# The Bethe logarithm as a Schwartz integral

## 1. Premises and conventions

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$, with energies in hartree and $\alpha$ the fine-structure constant.

**P1. Hamiltonian.** $N$ nonrelativistic electrons move around a fixed point nucleus of charge $Z$:

$$H=\sum_i\tfrac12p_i^2+V,\qquad V=-\sum_i\frac{Z}{r_i}+\lambda\sum_{i<l}\frac1{r_{il}} .$$

The atom has $\lambda=1$. The derivation holds for any $\lambda\ge0$ for which P2 and P3 hold.

**P2. State.** $H$ acts on antisymmetric wave functions. $\Psi$ is a real, normalized, exponentially decaying eigenfunction with the lowest energy $E$ in that space. Degeneracy is allowed. Brackets $\langle\cdots\rangle$ denote expectation values in $\Psi$.

**P3. Regularity.** The densities

$$\varrho(\mathbf r_1)=N\int\Psi^2,\qquad K(\mathbf r_1)=N\int|\nabla_1\Psi|^2,$$

integrated over all spins and the other positions, are bounded. For $N\ge2$, $\langle r_1^{-2}r_2^{-2}\rangle$ is finite. The contact density $\varrho_0=\varrho(0)$ is positive, and the spherical average obeys Kato's cusp condition in the form

$$\bar\varrho(r)=\varrho_0\left[1-2Zr+O(r^2)\right].\tag{1}$$

**Definitions.** Let $\mathbf P=\sum_i\mathbf p_i$. For the eigenstates $|j\rangle$ of $H$ put

$$\Delta_j=E_j-E,\qquad w_j=|\langle j|\mathbf P|\Psi\rangle|^2,$$

with the three Cartesian components summed. Sums over $j$ include the continuum. $\mathbf P$ is symmetric in the electrons, so $\mathbf P\Psi$ is antisymmetric and P2 gives $\Delta_j\ge0$.

The Bethe logarithm is

$$\ln k_0=\frac1D\sum_jw_j\Delta_j\ln(2\Delta_j),\qquad D=\sum_jw_j\Delta_j .\tag{2}$$

The factor 2 means that $k_0$ is measured in rydberg.

For a photon energy $k>0$ define

$$f=k\left\langle\mathbf P\cdot(H-E+k)^{-1}\mathbf P\right\rangle=\sum_jw_j\frac{k}{\Delta_j+k}.\tag{3}$$

Since $\Delta_j\ge0$, $f$ has no pole at $k>0$. Bethe's second-order self-energy, for dipole coupling to transverse photons with energies up to $\Lambda$, is

$$\delta E=-\frac{2\alpha^3}{3\pi}\int_0^\Lambda f\,dk .\tag{4}$$

## 2. Sum rules and limits

**Zeroth moment.** Completeness gives

$$f_0\equiv\sum_jw_j=\langle\mathbf P^2\rangle .$$

Each term of (3) increases with $k$ towards $w_j$, so $f\to f_0$ as $k\to\infty$.

**First moment.** Write $\nabla=\sum_i\nabla_i$, so that $\mathbf P=-i\nabla$. A common translation leaves each $r_{il}$ unchanged. The repulsion therefore drops out of the commutator:

$$[H,\mathbf P]=i\mathbf G,\qquad \mathbf G=\nabla V=Z\sum_i\frac{\hat{\mathbf r}_i}{r_i^2}.$$

Hence $(H-E)\mathbf P\Psi=i\mathbf G\Psi$, read as a distribution. Take the scalar product with $\mathbf P\Psi$, integrate by parts, and use $\nabla_i\cdot(\hat{\mathbf r}_i/r_i^2)=4\pi\delta(\mathbf r_i)$:

$$D=-\int\Psi\,\mathbf G\cdot\nabla\Psi=\tfrac12\langle\nabla\cdot\mathbf G\rangle=2\pi Z\varrho_0 .\tag{5}$$

By P3, $D$ is finite and positive.

**Small $k$.** With $\mathbf X=\sum_i\mathbf r_i$ we have $\mathbf P=i[H,\mathbf X]$, so $w_j=\Delta_j^2|\langle j|\mathbf X|\Psi\rangle|^2$. States degenerate with $\Psi$ have zero weight and are dropped from all sums. The Thomas–Reiche–Kuhn sum rule gives

$$\lim_{k\to0}\frac fk=\sum_j\frac{w_j}{\Delta_j}=\frac{3N}2 .$$

In particular $f=0$ at $k=0$.

## 3. The integral form

**Step 1: subtract.** Choose a scale $a>0$. From (3) and the two moments,

$$f-f_0+\frac{2D}{a^2+2k}=\sum_jw_j\Delta_j\left[\frac1{k+a^2/2}-\frac1{k+\Delta_j}\right].$$

**Step 2: integrate up to $\Lambda$.** The $j$-th term is bounded in magnitude by $w_j(1+2\Delta_j/a^2)$, which is summable. We may integrate term by term:

$$\int_0^\Lambda\left[f-f_0+\frac{2D}{a^2+2k}\right]dk=\sum_jw_j\Delta_j\ln\left[\frac{2\Delta_j}{a^2}\,\frac{\Lambda+a^2/2}{\Lambda+\Delta_j}\right].$$

**Step 3: remove the cutoff.** Each logarithm vanishes at $\Lambda=0$ and tends monotonically to $\ln(2\Delta_j/a^2)$.

- For $\Delta_j<a^2/2$, the product $\Delta_j|\ln(2\Delta_j/a^2)|$ is bounded and $\sum_jw_j$ is finite. Dominated convergence applies.
- For $\Delta_j\ge a^2/2$, the terms are nonnegative and nondecreasing in $\Lambda$. Monotone convergence applies.

The limit thus passes under the sum, and (2) gives

$$\int_0^\infty\left[f-f_0+\frac{2D}{a^2+2k}\right]dk=D\left(\ln k_0-\ln a^2\right).\tag{6}$$

The two sides are finite or infinite together. Section 5 shows that they are finite.

**Step 4: map to a finite interval.** Put

$$\tau=\frac{a}{\sqrt{a^2+2k}},\qquad k=\frac{a^2(1-\tau^2)}{2\tau^2},\qquad dk=-\frac{a^2}{\tau^3}\,d\tau .$$

The ends $k=0$ and $k=\infty$ become $\tau=1$ and $\tau=0$. The subtraction term becomes $2D\tau^2/a^2$, so

$$\ln k_0=\ln a^2+\frac{a^2}{D}\int_0^1\frac{f-f_0+2D\tau^2/a^2}{\tau^3}\,d\tau .\tag{7}$$

**Step 5: set $a=1$.** Call the variable $t=(1+2k)^{-1/2}$ and define $f_2=-2D$. This is the Schwartz form:

$$\boxed{\ln k_0=\int_0^1I(t)\,dt,\qquad I(t)=\frac{f-f_0-f_2t^2}{D\,t^3}}\tag{8}$$

At the upper end $f=0$, so $I(1)=2-f_0/D$.

## 4. Behaviour at large $k$

### Isolating the remainder

Insert the identity

$$\frac{k}{\Delta+k}=1-\frac\Delta k+\frac{\Delta^2}{k(\Delta+k)}$$

into (3):

$$f=f_0-\frac Dk+\frac Wk,\qquad W=\sum_j\frac{w_j\Delta_j^2}{\Delta_j+k}.\tag{9}$$

Termwise comparison gives $0\le W\le D$. With $(H-E)\mathbf P\Psi=i\mathbf G\Psi$,

$$W=\langle\mathbf G\Psi|A^{-1}|\mathbf G\Psi\rangle,\qquad A=H-E+k\ge k .$$

A further expansion in $1/k$ would have the coefficient $\langle\mathbf G^2\rangle$. This contains $\int\varrho\,r^{-4}d^3r$, which diverges because $\varrho_0>0$. We therefore construct an approximation to $A^{-1}\mathbf G\Psi$ and bound its error.

### A one-electron equation

Put $\mu=\sqrt{2k}$ and seek a vector field $\mathbf u$ with

$$\left(-\tfrac12\nabla_{\mathbf r}^2+k\right)\mathbf u=Z\frac{\hat{\mathbf r}}{r^2}=-Z\,\nabla_{\mathbf r}\frac1r .\tag{10}$$

The function $v=(1-e^{-\mu r})/(kr)$ is finite at the origin. It obeys $-\tfrac12\nabla_{\mathbf r}^2v=e^{-\mu r}/r$, and so $(-\tfrac12\nabla_{\mathbf r}^2+k)v=1/r$. Thus $\mathbf u=-Z\nabla_{\mathbf r}v$ solves (10):

$$\mathbf u=Z\,h(\mu r)\,\hat{\mathbf r},\qquad h(z)=\frac{2\left[1-(1+z)e^{-z}\right]}{z^2}=-2\frac{d}{dz}\frac{1-e^{-z}}z .\tag{11}$$

The function $h$ is smooth, with $h(0)=1$ and $0<h\le2/z^2$. At large $z$, $h'=O(z^{-3})$.

### Trial function and residual

Take

$$\boldsymbol\phi=\mathbf U\Psi,\qquad \mathbf U=\sum_i\mathbf u(\mathbf r_i).$$

Since $\mathbf U$ is symmetric in the electrons, $\boldsymbol\phi$ is antisymmetric. Apply $A$ with the product rule. The potential commutes with $\mathbf U$, and $(H-E)\Psi=0$. With (10),

$$A\boldsymbol\phi=\mathbf G\Psi-\boldsymbol\eta,\qquad \boldsymbol\eta=\sum_i(\nabla_i\Psi\cdot\nabla_i)\,\mathbf u(\mathbf r_i).$$

Substitute $\mathbf G\Psi=A\boldsymbol\phi+\boldsymbol\eta$ into $W$, first in the ket and then in the bra of the leftover term:

$$W=\langle\mathbf G\cdot\mathbf U\rangle+\langle\boldsymbol\phi|\boldsymbol\eta\rangle+\langle\boldsymbol\eta|A^{-1}|\boldsymbol\eta\rangle .\tag{12}$$

### Bounds on the last two terms

Use the triangle inequality over the $N$ electrons, bound the densities by their suprema (P3), and substitute $z=\mu r$:

$$\|\boldsymbol\phi\|^2\le N\varrho_{\max}\,\frac{4\pi Z^2}{\mu^3}\int_0^\infty z^2h^2\,dz,$$

$$\|\boldsymbol\eta\|^2\le NK_{\max}\,\frac{4\pi Z^2}{\mu}\int_0^\infty\left(z^2h'^2+2h^2\right)dz .$$

Both integrals converge, by the properties of $h$. The Cauchy–Schwarz inequality and $A\ge k$ then give

$$|\langle\boldsymbol\phi|\boldsymbol\eta\rangle|\le\|\boldsymbol\phi\|\,\|\boldsymbol\eta\|=O(\mu^{-2}),\qquad 0\le\langle\boldsymbol\eta|A^{-1}|\boldsymbol\eta\rangle\le\frac{\|\boldsymbol\eta\|^2}k=O(\mu^{-3}).$$

### The first term

The product $\mathbf G\cdot\mathbf U$ is a double sum over electrons. Since $|\mathbf u|\le2Z/(\mu r)^2$, the terms with two different electrons add up in magnitude to at most

$$N(N-1)\,\frac{2Z^2}{\mu^2}\,\langle r_1^{-2}r_2^{-2}\rangle=O(\mu^{-2}).$$

In the terms with the same electron, the $r^{-2}$ of $\mathbf G$ cancels the $r^2$ of the volume element. Hence

$$W=4\pi Z^2\int_0^\infty\bar\varrho(r)\,h(\mu r)\,dr+O(\mu^{-2}).\tag{13}$$

Split the integral at $r=1$. For $r>1$, the bound $h\le2/(\mu r)^2$ makes the contribution $O(\mu^{-2})$. For $r<1$, insert (1) and treat its three terms in turn.

The constant term follows from the derivative form in (11):

$$\int_0^1h(\mu r)\,dr=\frac2\mu-\frac{2(1-e^{-\mu})}{\mu^2}.$$

In the cusp term, $zh=2/z$ up to exponentially decaying terms at large $z$. This produces a logarithm:

$$\int_0^1r\,h(\mu r)\,dr=\frac1{\mu^2}\int_0^\mu zh\,dz=\frac{2\ln\mu}{\mu^2}+O(\mu^{-2}).$$

The $O(r^2)$ term contributes $O(\mu^{-2})$, because $r^2h(\mu r)\le2/\mu^2$.

Collect the terms and use $4\pi Z^2\varrho_0=2ZD$ from (5):

$$W=2ZD\left[\frac2\mu-\frac{4Z\ln\mu}{\mu^2}\right]+O(\mu^{-2}).\tag{14}$$

## 5. Expansion in $t$

Insert (14) into (9), with $1/k=2/\mu^2$:

$$f=f_0-\frac{2D}{\mu^2}+\frac{8ZD}{\mu^3}-\frac{16Z^2D\ln\mu}{\mu^4}+O(\mu^{-4}).$$

Since $\mu=\sqrt{1-t^2}/t$,

$$\mu^{-2}=t^2+O(t^4),\qquad\mu^{-3}=t^3+O(t^5),\qquad\mu^{-4}\ln\mu=-t^4\ln t+O(t^6\ln t).$$

Under P1–P3, therefore,

$$\boxed{f=f_0+f_2t^2+f_3t^3+f_4t^4\ln t+O(t^4)}\tag{15}$$

with

$$f_0=\langle\mathbf P^2\rangle,\qquad f_2=-2D,\qquad f_3=8ZD,\qquad f_4=16Z^2D,\qquad D=2\pi Z\varrho_0 .$$

Three consequences follow.

1. The terms subtracted in (8) are the first two terms of (15). The integrand behaves as
$$I(t)=8Z+16Z^2\,t\ln t+O(t).\tag{16}$$
It extends continuously to $[0,1]$, so $\ln k_0$ is finite. Its difference quotient at $t=0$ diverges logarithmically.

2. The repulsion enters $f_2$, $f_3$ and $f_4$ through the common factor $\varrho_0$. The two terms shown in (16) are thus independent of $\lambda$ and $N$.

3. Equation (6) with $a=1$ turns (4), for $\Lambda\to\infty$, into
$$\delta E=-\frac{2\alpha^3}{3\pi}\left[\Lambda f_0-D\ln(2\Lambda)+D\ln k_0\right]+o(1).\tag{17}$$
The Bethe logarithm fixes the constant term.

## 6. Illustration: the $1s^22s\ {}^2S$ ground state of lithium

### Model

Take $N=3$ and $Z$ = 3, with the assumed model value $\lambda=0$. Then $\Psi$ is the determinant $1s^22s$ of hydrogenic orbitals. It satisfies P2 and P3. The states $1s^22p$ are degenerate with it and have zero weight, by Section 2.

For the orbital $ns$, $n=1,2$, choose the scale $a=Z/n$. The orbital energy is $-a^2/2$. The radial functions and their derivatives are

$$R_1=2a^{3/2}e^{-ar},\qquad R_1'=-2Za^{3/2}e^{-ar},$$

$$R_2=2a^{3/2}(1-ar)e^{-ar},\qquad R_2'=-2Za^{3/2}\left(1-\tfrac12ar\right)e^{-ar}.$$

Each orbital has $\langle p^2\rangle=a^2$ and contact density $a^3/\pi$. By (5), $D_{ns}=2Z^4/n^3$.

$\mathbf P$ replaces one occupied $s$ orbital by a $p$ orbital. All $p$ orbitals are empty, so no transition is Pauli blocked, and different replacements give orthogonal determinants. The spectral sums therefore add:

$$f=2f_{1s}+f_{2s},\qquad f_0=\tfrac94Z^2,\qquad D=2D_{1s}+D_{2s}=\tfrac{17}4Z^4 .$$

With $\beta_n$ the Bethe logarithm of the orbital $ns$,

$$\ln k_0=\frac{2D_{1s}\beta_1+D_{2s}\beta_2}{D}=\frac{16\beta_1+\beta_2}{17}.\tag{18}$$

### The orbital functions

The gradient of an $s$ orbital is a $p$ wave with radial part $R_n'$. Put

$$\kappa=\sqrt{a^2+2k},\qquad\tau=\frac a\kappa,\qquad\nu=\frac Z\kappa=n\tau .$$

Let $H_p$ be the radial Coulomb Hamiltonian for angular momentum 1. With the measure $r^2dr$,

$$f_{ns}=k\,\langle R_n'|(H_p+\kappa^2/2)^{-1}|R_n'\rangle .$$

Expand in the complete set of Coulomb Sturmians $S_m=re^{-\kappa r}L_m^{(3)}(2\kappa r)$, $m=0,1,\dots$, where $L_m^{(3)}$ is a generalized Laguerre polynomial. Write $q=m+2$. Each $S_m$ is a hydrogenic $p$ function of energy $-\kappa^2/2$ for the charge $q\kappa$. This fact and Laguerre orthogonality give

$$\left(H_p+\tfrac12\kappa^2\right)S_m=\frac{q\kappa-Z}{r}S_m,\qquad\langle S_m|r^{-1}|S_{m'}\rangle=\frac{q(q^2-1)}{(2\kappa)^4}\,\delta_{mm'} .$$

The resolvent is diagonal in this set:

$$f_{ns}=k\sum_m\frac{(2\kappa)^4\,\langle S_m|R_n'\rangle^2}{q(q^2-1)(q\kappa-Z)} .$$

The Laplace transform of the Laguerre polynomial gives

$$\langle S_m|e^{-ar}\rangle=q(q^2-1)\frac{(a-\kappa)^m}{(a+\kappa)^{m+4}} .$$

The factor $1-\tfrac12ar$ in $R_2'$ is generated by $1+\tfrac12a\,\partial_a$ at fixed $\kappa$. It multiplies this overlap by

$$b_m=1-\frac{\tau(q-\nu)}{1-\tau^2}.$$

For $1s$ set $b_m=1$. With $k=\kappa^2(1-\tau^2)/2$ and $x=(1-\tau)^2/(1+\tau)^2$,

$$f_{ns}=\frac{32Z^2\tau^3(1-\tau)}{(1+\tau)^7}\sum_{m=0}^\infty\frac{q(q^2-1)\,b_m^2}{q-\nu}\,x^m .\tag{19}$$

### Summing the series

Divide out the pole:

$$\frac{q(q^2-1)}{q-\nu}=q^2-1+\nu q+\nu^2-\frac{\nu(1-\nu^2)}{q-\nu}.$$

Define

$$y=\frac1{1-x}=\frac{(1+\tau)^2}{4\tau},\qquad\Phi_n=\sum_{m=0}^\infty\frac{x^m}{q-\nu}=\frac{{}_2F_1(1,2-\nu;3-\nu;x)}{2-\nu}.$$

The geometric series and its derivatives give, for $b_m=1$, the sum

$$2y^3+(1+\nu)y^2+\nu(1+\nu)y-\nu(1-\nu^2)\Phi_n .$$

For $2s$, expanding $b_m^2$ brings in two more sums:

$$\sum_mq(q^2-1)x^m=6y^4,\qquad\sum_mq(q^2-1)(q-\nu)x^m=6y^4\,\frac{1-\tau^2}{\tau}.$$

Together they add $-6y^4\tau/(1-\tau^2)$ to the series, that is, $-\tfrac34Z^2$ to $f_{2s}$. Separating the terms of order $\tau^0$ and $\tau^2$ leaves

$$f_{ns}=Z^2\left[\frac1{n^2}-\frac{4\tau^2}n+\tau^3g_n(\tau)\right],\tag{20}$$

$$g_1=\frac{4(2+\tau)}{(1+\tau)^2}+\frac{8(1-\tau)}{(1+\tau)^4}-\frac{32\tau(1-\tau)^2}{(1+\tau)^6}\,\Phi_1,$$

$$g_2=\frac{2\tau(3+\tau)}{(1+\tau)^3}+\frac{16(1-\tau)(1+2\tau)}{(1+\tau)^5}-\frac{64\tau(1-\tau)(1-4\tau^2)}{(1+\tau)^7}\,\Phi_2 .$$

The first two terms of (20) are those subtracted in (7). Hence

$$\beta_n=\ln\frac{Z^2}{n^2}+\frac n2\int_0^1g_n\,d\tau .\tag{21}$$

### Check of the asymptotics

As $\tau\to0$, $\Phi_n=-\ln(1-x)+O(1)=-\ln\tau+O(1)$. Therefore

$$g_n=16+32n\,\tau\ln\tau+O(\tau).$$

The two variables are related by

$$\tau=\frac{at}{\sqrt{1+(a^2-1)t^2}}=at+O(t^3).$$

In (20) the coefficient of $t^3$ is then $16Z^5/n^3=8ZD_{ns}$. That of $t^4\ln t$ is $32Z^6/n^3=16Z^2D_{ns}$. Both agree with (15).

### Numbers

For the lithium model, in atomic units:

| Quantity | Value |
|---|---|
| $\varrho_0$ | 18.26 |
| $D$ | 344.25 |
| $f_0$ | 20.25 |
| $f_2$ | −688.5 |
| $f_3$ | 8262 |
| $f_4$ | 49572 |

Equation (20) gives $f$ and the integrand of (8). The last column is the asymptotic form (16).

| $t$ | $f$ | $I(t)$ | $8Z+16Z^2t\ln t$ |
|---|---|---|---|
| 0.0001 | 20.249993 | 23.90 | 23.87 |
| 0.001 | 20.249320 | 23.29 | 23.01 |
| 0.01 | 20.188060 | 20.07 | 17.37 |
| 0.1 | 17.011377 | 10.59 | -9.16 |

The end values are $I(0)$ = 24 and $I(1)$ = 1.941.

Quadrature of (21) gives $\beta_1$ = 5.18135 and $\beta_2$ = 5.00899. By (18), the Bethe logarithm of the lithium model with $\lambda=0$ is

**$\ln k_0$ = 5.17121**, or $k_0$ = 176.1 Ry.

Quadrature of (8) in the common variable $t$ gives the same value, 5.17121. The model's constant term in (17) is $-\dfrac{2\alpha^3}{3\pi}D\ln k_0$ = −1.468 × 10⁻⁴ hartree.

The steep fall of $I(t)$ from its finite limit $8Z$ = 24 at $t=0$ comes from the $t\ln t$ term of (16). The plot follows the integrand of (8), for $Z$ = 3 and $\lambda=0$, over the whole interval, down to $I(1)$ = 1.941. The area under the curve, and hence its mean height, is $\ln k_0$ = 5.17121.

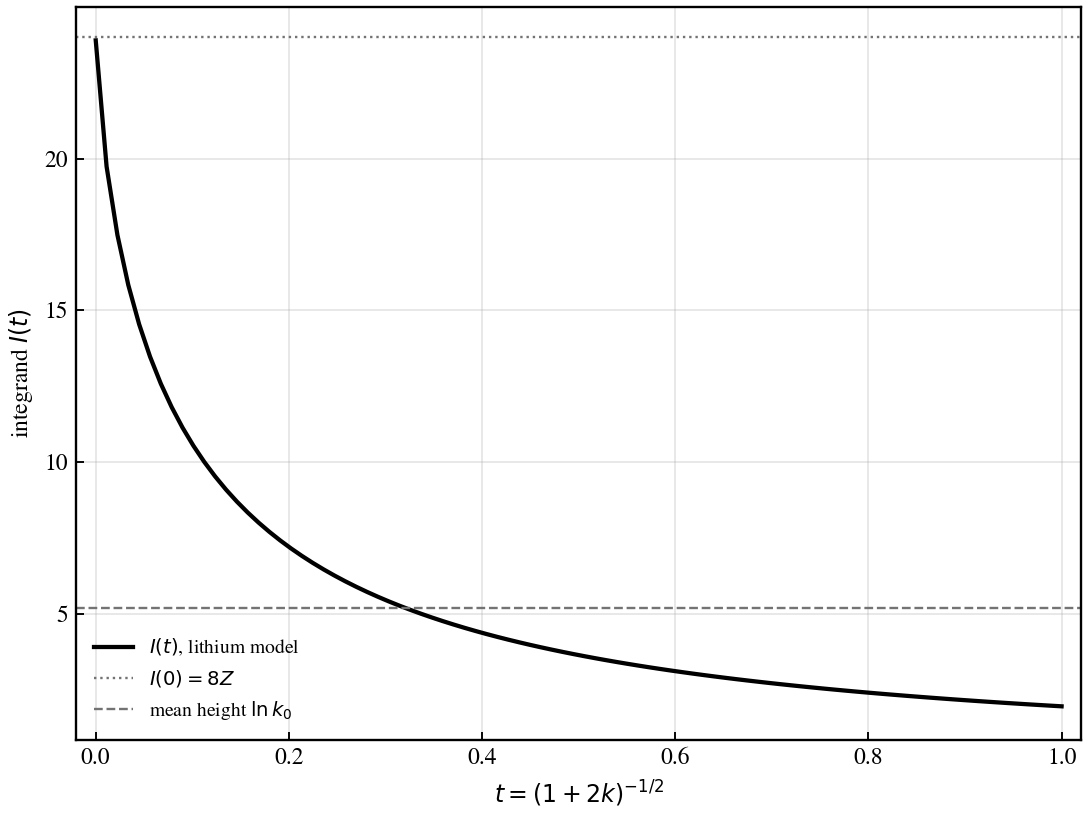

